\textbf{Student:} An infrared camera looks at the back of a die while the circuits dissipate power on the front. If I calibrate it well, surely I can recover the power map as finely as I like?

\textbf{Lecturer:} Let us test that on one harmonic. The die is a slab $0<z<t$ of constant, isotropic conductivity $k$, laterally unbounded, with the circuits at $z=0$ and the imaged face at $z=t$. The state is steady and no heat is generated inside. The back face loses heat to a coolant of uniform temperature with a constant coefficient $h>0$. It carries an opaque coating without thermal resistance, and the camera reads the temperature of that coating without optical blur. Let $\theta$ be the temperature above the coolant. The flux entering the silicon at the front is
\begin{equation}
q(x)=q_0+q_1\cos(sx),\qquad q_0\ge q_1>0,\quad s>0 .
\label{eq:flux}
\end{equation}

\textbf{Student:} You need $q_0$ so that the circuits never absorb heat. Doesn't it spoil the analysis?

\textbf{Lecturer:} No, because the equations are linear. The mean flux alone gives $\theta_0(z)=q_0\,[1/h+(t-z)/k]$, which is uniform over the back face. Subtract it. The remainder, which I call $\theta$ from here on, obeys
\begin{align}
\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}&=0, \label{eq:laplace}\\
-k\,\frac{\partial\theta}{\partial z}\Big|_{z=0}&=q_1\cos(sx), \label{eq:front}\\
-k\,\frac{\partial\theta}{\partial z}\Big|_{z=t}&=h\,\theta\big|_{z=t}. \label{eq:back}
\end{align}

\textbf{Student:} And now you guess that $\theta$ is a cosine too. Why should I accept the guess?

\textbf{Lecturer:} Because a periodic solution is unique. Suppose two solutions share the lateral period $2\pi/s$, and let $v$ be their difference. It satisfies \eqref{eq:laplace} and \eqref{eq:back}, with zero flux at the front. Multiply Laplace's equation by $v$ and integrate by parts over one period. The side terms cancel by periodicity, the front term vanishes, and the back term follows from \eqref{eq:back}:
\begin{equation}
\int_0^{2\pi/s}\!\!\int_0^t|\nabla v|^2\,dz\,dx+\frac{h}{k}\int_0^{2\pi/s}v(x,t)^2\,dx=0 .
\end{equation}
Both terms are non-negative, so both vanish. Then $v$ is constant, and it is zero on the back face, hence zero everywhere. Any periodic solution we find is therefore the one we want.

Put $\theta=A(z)\cos(sx)$. Equation \eqref{eq:laplace} becomes $A''=s^2A$. Measuring distance from the back face, write its general solution as
\begin{equation}
A(z)=a\cosh[s(t-z)]+b\sinh[s(t-z)] .
\end{equation}
At the back face $A(t)=a$ and $-kA'(t)=ksb$, so \eqref{eq:back} gives $b=ha/(ks)$. At the front,
\begin{equation}
-kA'(0)=ks\left[a\sinh(st)+b\cosh(st)\right]=a\left[ks\sinh(st)+h\cosh(st)\right].
\end{equation}
Condition \eqref{eq:front} sets this equal to $q_1$. The amplitude on the back face is therefore
\begin{equation}
a(s)=\frac{q_1}{ks\sinh(st)+h\cosh(st)} .
\label{eq:amp}
\end{equation}

\textbf{Student:} Fine, but you have just handed me the cure. I know the denominator, so I multiply the measured amplitude by it and get $q_1$ back, whatever $s$ is.

\textbf{Lecturer:} You multiply the noise as well. Let the error of a measured back-face amplitude have zero mean and standard deviation $\sigma$, the same at every wavenumber. Write $G(s)=a(s)/q_1$. Your estimate of the flux amplitude is
\begin{equation}
\hat q=\frac{G q_1+n}{G}=q_1+\frac{n}{G},
\end{equation}
where $n$ is the error. The standard deviation of $\hat q$ is $\sigma/G$, and its ratio to $q_1$ is $\sigma/(Gq_1)=\sigma/a$. That is the ratio you had before the division. So I call a harmonic recoverable when $a(s)\ge\sigma$, and the division does not alter this criterion.

\textbf{Student:} That criterion could hold in scattered bands of $s$. Why speak of a largest wavenumber?

\textbf{Lecturer:} Compare harmonics of the same flux amplitude $q_1$, and use the dimensionless quantities
\begin{equation}
u=st,\qquad B=\frac{ht}{k},\qquad \Lambda=\frac{2q_1t}{k\sigma}.
\end{equation}
Multiplying the denominator of \eqref{eq:amp} by $t/k$ turns $a\ge\sigma$ into
\begin{equation}
D(u)\equiv u\sinh u+B\cosh u\le\frac{\Lambda}{2}.
\label{eq:crit}
\end{equation}
The derivative is
\begin{equation}
D'(u)=(1+B)\sinh u+u\cosh u>0\qquad(u>0),
\end{equation}
so $D$ rises steadily from $D(0)=B$ without bound. If $B<\Lambda/2$, which means $q_1/h>\sigma$, there is one positive root $u_*$ of $D(u)=\Lambda/2$. Every harmonic with $0<s\le u_*/t$ is recoverable, and none beyond it is.

\textbf{Student:} But that root has to be found numerically. You promised me a formula.

\textbf{Lecturer:} Split the hyperbolic functions into exponentials:
\begin{equation}
D(u)=\frac{u\,e^{u}}{2}\,(1+\varepsilon),\qquad
\varepsilon=\frac{B}{u}-\left(1-\frac{B}{u}\right)e^{-2u},\qquad \frac{B}{u}=\frac{h}{ks}.
\label{eq:eps}
\end{equation}
Two premises make $\varepsilon$ small: $h\ll ks$ and $st\gg1$, both taken at the limiting wavenumber. Dropping $\varepsilon$ leaves
\begin{equation}
u\,e^{u}=\Lambda .
\label{eq:lambert}
\end{equation}
The Lambert function $W$ is defined by $W(y)\,e^{W(y)}=y$. For $y>0$ its real value is positive and unique, because $u\,e^u$ increases from zero for $u>0$. Hence
\begin{equation}
\boxed{\,s_{\max}=\frac1t\,W\!\left(\frac{2q_1t}{k\sigma}\right)\,}
\label{eq:result}
\end{equation}

\textbf{Student:} You dropped a term inside an equation that contains an exponential. How do I know the root didn't run away?

\textbf{Lecturer:} Take logarithms. Let $g(u)=u+\ln u$, let $u_0=W(\Lambda)$, and let $\varepsilon_*$ be the value of $\varepsilon$ at $u_*$. Since $D(u_*)>0$, the factor $1+\varepsilon_*$ is positive, and
\begin{equation}
g(u_0)=\ln\Lambda,\qquad g(u_*)=\ln\Lambda-\ln(1+\varepsilon_*).
\end{equation}
Subtract. Because $g'(u)=1+1/u>1$, the mean value theorem gives
\begin{equation}
|u_*-u_0|\le|\ln(1+\varepsilon_*)| .
\label{eq:bound}
\end{equation}
A small $\varepsilon_*$ therefore moves $st$ by a small amount. The exponential helps you here: it turns a relative error of the amplitude into an absolute error of $st$.

\textbf{Student:} Then I'll beat the limit by patience. I average $N$ frames.

\textbf{Lecturer:} If their errors are independent with equal variance, $\sigma$ becomes $\sigma/\sqrt N$ and $\Lambda$ becomes $\sqrt N\,\Lambda$. Call the new root $u_N$. From $u+\ln u=\ln\Lambda$ before and after averaging,
\begin{equation}
(u_N-u_0)+\ln\frac{u_N}{u_0}=\frac12\ln N .
\end{equation}
For $N>1$ the second term is positive, so
\begin{equation}
s_N-s_{\max}<\frac{\ln N}{2t}.
\label{eq:avg}
\end{equation}
The number of frames enters through its logarithm.

\textbf{Student:} And if I grind the die to half its thickness, do I double the wavenumber?

\textbf{Lecturer:} You gain, but less than that, provided the two premises still hold. Write \eqref{eq:lambert} as
\begin{equation}
s\,e^{st}=\frac{2q_1}{k\sigma},
\end{equation}
whose right-hand side does not contain $t$. Replace $t$ by $t/2$. At the old $s_{\max}$ the left side is now too small, so the root must rise. At $2s_{\max}$ the left side is $2s_{\max}e^{s_{\max}t}$, twice the required value. The new root lies between $s_{\max}$ and $2s_{\max}$.

\textbf{Student:} Give me the numbers for a real die, then.

\textbf{Lecturer:} For a model of one. Take a silicon die of thickness $t=$ 700 $\mu$m and the compiled conductivity $k=$ 130 W\,m$^{-1}$\,K$^{-1}$ (Ioffe Institute, temperature not stated). I assume a flux amplitude $q_1=$ 10 W\,cm$^{-2}$, a noise level $\sigma=$ 0.01 K and a back-face coefficient $h=$ 5000 W\,m$^{-2}$\,K$^{-1}$. Then $\Lambda=$ 108 and $W(\Lambda)=$ 3.44, and \eqref{eq:result} gives
\begin{center}
$s_{\max}=$ 4.92 mm$^{-1}$, \qquad $2\pi/s_{\max}=$ 1.28 mm.
\end{center}
The centres of neighbouring hot and cold stripes at this limit are half a period apart, 0.639 mm.

\textbf{Student:} And the two premises?

\textbf{Lecturer:} At this wavenumber $h/(ks)=$ 0.0078 and $e^{-2st}=$ 0.0010. Solving $D(u)=\Lambda/2$ numerically, with nothing dropped, gives $u_*=$ 3.438 against $W(\Lambda)=$ 3.443, a relative difference of 0.15 per cent. Your patience, with 100 independent frames, shortens the limiting period from 1.28 mm to 0.828 mm. These lengths belong to the model with its assumed flux, noise and cooling. Within it, calibration does not remove the limit: a finer harmonic of the same flux amplitude reaches the back face with an amplitude below the noise level.

The back-face amplitude $a(s)$ from \eqref{eq:amp} is plotted against the wavenumber for the die of thickness $t=$ 700 $\mu$m and for one ground to $t/2$, both with $q_1=$ 10 W\,cm$^{-2}$, $k=$ 130 W\,m$^{-1}$\,K$^{-1}$ and $h=$ 5000 W\,m$^{-2}$\,K$^{-1}$; the horizontal lines mark the noise of one frame, $\sigma=$ 0.01 K, and of the average of $N=$ 100 frames. The curve for thickness $t$ falls through $\sigma$ practically at the $s_{\max}$ of \eqref{eq:result}. Averaging and grinding both move the crossing to a larger wavenumber, but neither doubles it.

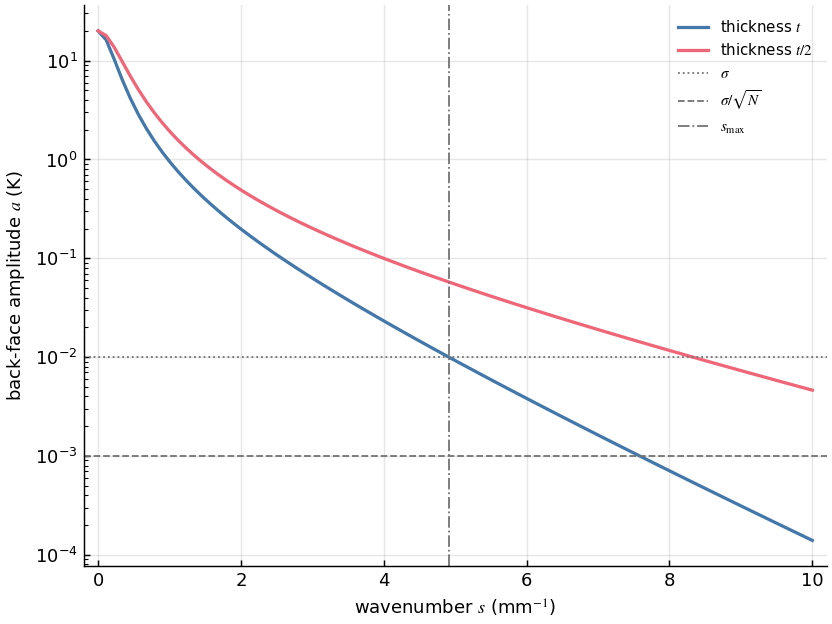

